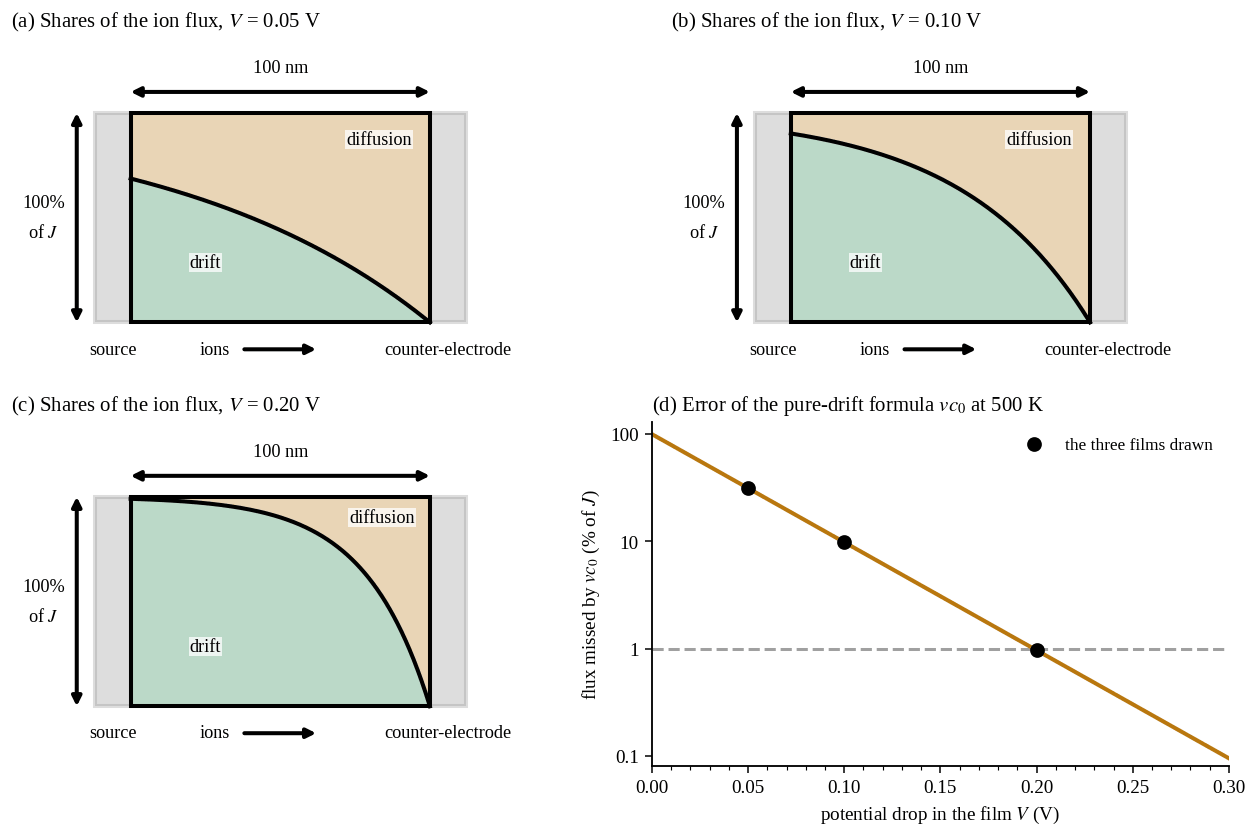

**Problem.** Singly charged ions cross a film in steady state. The model has a uniform field, constant mobility, a fixed concentration $c_0$ at the source and complete removal at the counter-electrode. For which potential drops $V$ does pure drift, $vc_0$ ($v$ is the drift velocity), give the flux $J$ to within 1% at 500 K? And in a film twice as thick at 300 K?

**Solution.** $J$ is the same at every depth, so test the formula where the concentration is $c_0$: at the source. There the green height is $vc_0/J$, and the orange gap above it is the missed share. Measure that gap in (b) as a fraction of the box height; the middle dot in (d) should agree.

At 500 K, the line in (d) meets the dashed 1% level at $V \approx 0.20$ V. Panel (c) shows this case: diffusion still carries all the flux at the exit, yet $vc_0$ gives the total well.

The straight line on the logarithmic scale is $e^{-eV/kT}$. Thickness is absent, and equal error means equal $V/T$:

$$V_{300} \approx 0.20\ \text{V}\times\frac{300}{500} = 0.12\ \text{V}.$$

**Range.** Use $vc_0$ from about 0.20 V upwards at 500 K, or 0.12 V at 300 K, for as long as the field stays uniform and the mobility constant.